# Pd(IV) to Pd(II): one electron at a time, or two at once?

## Problem

A model chloro complex is reduced at a metal electrode from Pd(IV) through Pd(III) to Pd(II). Label these states $n=0,1,2$ by the electrons gained. The ligand shell stays intact during transfer, and chloride leaves Pd(II) in a separate step. The temperature is 298 K. The following parameters are assumed, so the results belong to the model.

| Quantity | Assumed value |
|---|---|
| Reorganisation energy $\lambda$ of each single step | 0.90 eV |
| Formal potential $E_1$, Pd(IV)/Pd(III) | 0.40 V |
| Formal potential $E_2$, Pd(III)/Pd(II), same reference | 0.90 V |
| Free energy $\Delta G_L$ of ligand loss in the bath | −0.40 eV |

The solvent responds classically and linearly, and both electrons couple to the same polarisation coordinate. Electrons come from the Fermi level, weakly enough coupled that each transition state is a crossing of free-energy curves. Work terms are omitted. Each rate constant is $\nu\exp(-\text{barrier}/k_BT)$, with one common $\nu$ assumed.

(a) Compare the sequential and simultaneous barriers at the equilibrium potential of the intact-shell Pd(IV)/Pd(II) couple.

(b) Compare the rates there.

(c) Compare the barriers at the equilibrium potential that includes ligand loss.

(d) Repeat (a) assuming that the two electrons displace orthogonal coordinates.

## Solution

**Where the intermediate lies.** Let $g_n$ be the minimum free energy of state $n$, with $g_0=0$, and $e$ the elementary charge. At electrode potential $E$, the two steps cost $e(E-E_1)$ and $e(E-E_2)$. Hence

$$g_1=D+u,\qquad g_2=2u,$$

where

$$u=e(E-E^0),\qquad E^0=\frac{E_1+E_2}{2},\qquad D=\frac{e(E_2-E_1)}{2}.$$

Equal concentrations of Pd(IV) and Pd(II) are in equilibrium at $E^0$ = 0.650 V. There Pd(III) lies $D$ = 0.250 eV above both.

**Why two electrons cost $4\lambda$.** Linear response makes the solvent's free energy quadratic in its polarisation $q$, with a coupling linear in the charge. Scale $q$ so that state $n$ relaxes to $q=n$. The $q$-dependent terms are then $\lambda q^2-2\lambda nq$, and completing the square gives

$$G_n(q)=\lambda(q-n)^2+g_n.$$

Transferring $s$ electrons moves the minimum by $s$, so the reorganisation energy is $\Lambda=s^2\lambda$. Setting $G_m=G_{m+s}$, with $\Delta g=g_{m+s}-g_m$, locates the crossing at $q=m+s/2+\Delta g/(2s\lambda)$. Its height above the Pd(IV) minimum is

$$G^\ddagger_{m,m+s}=g_m+\frac{(\Lambda+\Delta g)^2}{4\Lambda}.$$

The crossing lies between the two minima when $|\Delta g|<\Lambda$.

**(a) The downhill step has an equally high summit.** At $u=0$ and for $0<D<\lambda$,

$$G^\ddagger_{01}=\frac{(\lambda+D)^2}{4\lambda},\qquad G^\ddagger_{12}=D+\frac{(\lambda-D)^2}{4\lambda}=G^\ddagger_{01}.$$

The second step has a barrier of 0.117 eV, but it starts from height $D$. Both summits therefore stand at

(0.90 eV + 0.25 eV)² / (4 × 0.90 eV) = 0.367 eV.

Simultaneous transfer has $\Lambda=4\lambda$ and $\Delta g=0$, so $G^\ddagger_{02}=\lambda$ = 0.90 eV.

**Why the threshold is $D=\lambda$.** The difference factorises:

$$\delta=G^\ddagger_{02}-G^\ddagger_{01}=\frac{(\lambda-D)(3\lambda+D)}{4\lambda}.$$

It is positive for $0<D<\lambda$, and here $\delta$ = 0.533 eV in favour of two single steps. For $D>\lambda$, even the minimum of the Pd(III) curve lies above the simultaneous crossing, so every route through Pd(III) climbs higher.

**(b) Half of the intermediates turn back.** Let $k_{mn}$ be the rate constant from $m$ to $n$. A steady-state Pd(III) population gives the forward rate constant

$$k_{\rm seq}=\frac{k_{01}k_{12}}{k_{10}+k_{12}}.$$

Equal summits mean $k_{10}=k_{12}$, so $k_{\rm seq}=k_{01}/2$ and

$$\frac{k_{\rm seq}}{k_{02}}=\frac12\exp\left(\frac{\delta}{k_BT}\right).$$

With $k_BT$ = 0.0257 eV, the ratio is 5.1 × 10⁸.

**(c) Ligand loss moves the equilibrium potential.** The complete reaction has free energy $2u+\Delta G_L$, which vanishes at $u=-\Delta G_L/2$ = 0.200 eV, or $E$ = 0.850 V. Both single-step crossings remain between their minima while $|u|<\lambda-D$, which is met here. The crossing formula gives

$$G^\ddagger_{01}=\frac{(\lambda+D+u)^2}{4\lambda},\qquad G^\ddagger_{12}=G^\ddagger_{01}+u\left(1-\frac D\lambda\right),\qquad G^\ddagger_{02}=\frac{(2\lambda+u)^2}{4\lambda}.$$

These heights are 0.506 eV, 0.651 eV and 1.11 eV, respectively. The second sequential summit is the higher one for $u>0$, and the first for $u<0$. In either case,

$$G^\ddagger_{02}-\max\left(G^\ddagger_{01},G^\ddagger_{12}\right)=\frac{(\lambda-D)(3\lambda+D-2|u|)}{4\lambda}.$$

This is positive throughout $|u|<\lambda-D$. The sequential route keeps an advantage of 0.460 eV.

**(d) Equal $\lambda$ values do not by themselves imply $4\lambda$.** Let $q$ be a vector, and let the two steps shift its minimum by unit vectors at an angle $\theta$. The lowest crossing of two states lies on the line joining their minima, so the sequential summits are unchanged. The combined shift has squared length $2+2\cos\theta$, giving $\Lambda=4\lambda\cos^2(\theta/2)$.

At $u=0$ the simultaneous barrier is thus $\lambda\cos^2(\theta/2)$. The sequential barrier is lower when

$$D<\lambda\left[2\cos(\theta/2)-1\right].$$

The shared coordinate, $\theta=0$, recovers $D<\lambda$. For $\theta=\pi/2$, the simultaneous barrier falls to 0.450 eV and the threshold to $(\sqrt2-1)\lambda$ = 0.373 eV. The model's $D$ is below this threshold, so two single steps still have the lower barrier, by 0.083 eV.

The sequential barrier rises with the height $D$ of the intermediate, whereas the simultaneous barriers do not depend on it, as the plot shows for $u=0$ and $\lambda$ = 0.90 eV. Two single steps lose their lower barrier at $D$ = 0.373 eV if the coordinates are orthogonal, but only at $D=\lambda$ if the coordinate is shared. The model's $D$ = 0.250 eV lies to the left of both crossings.

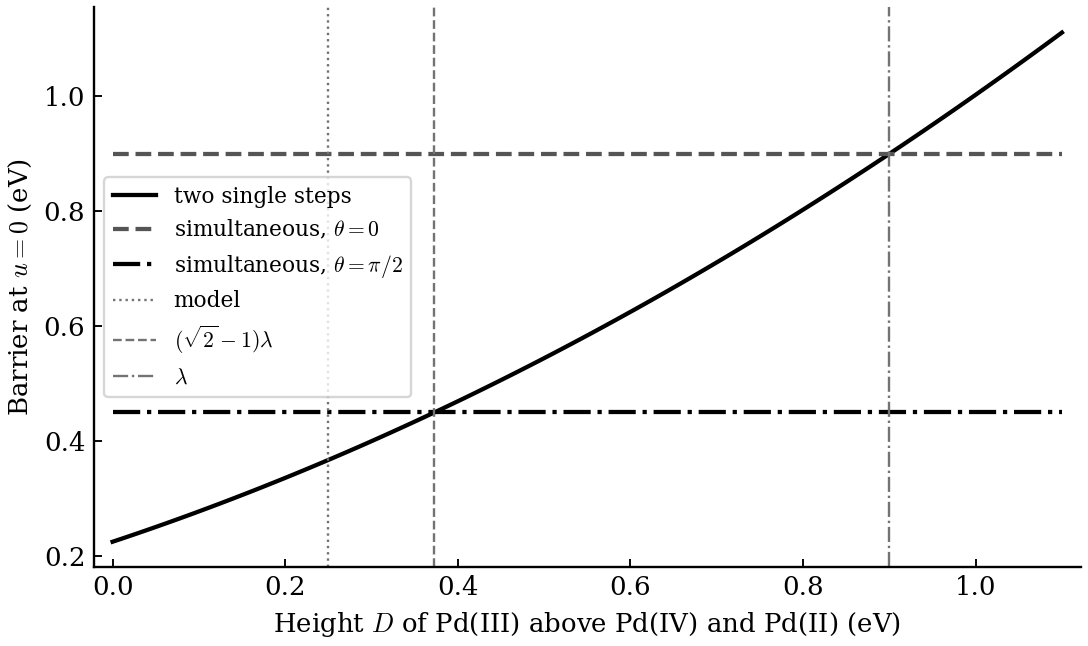

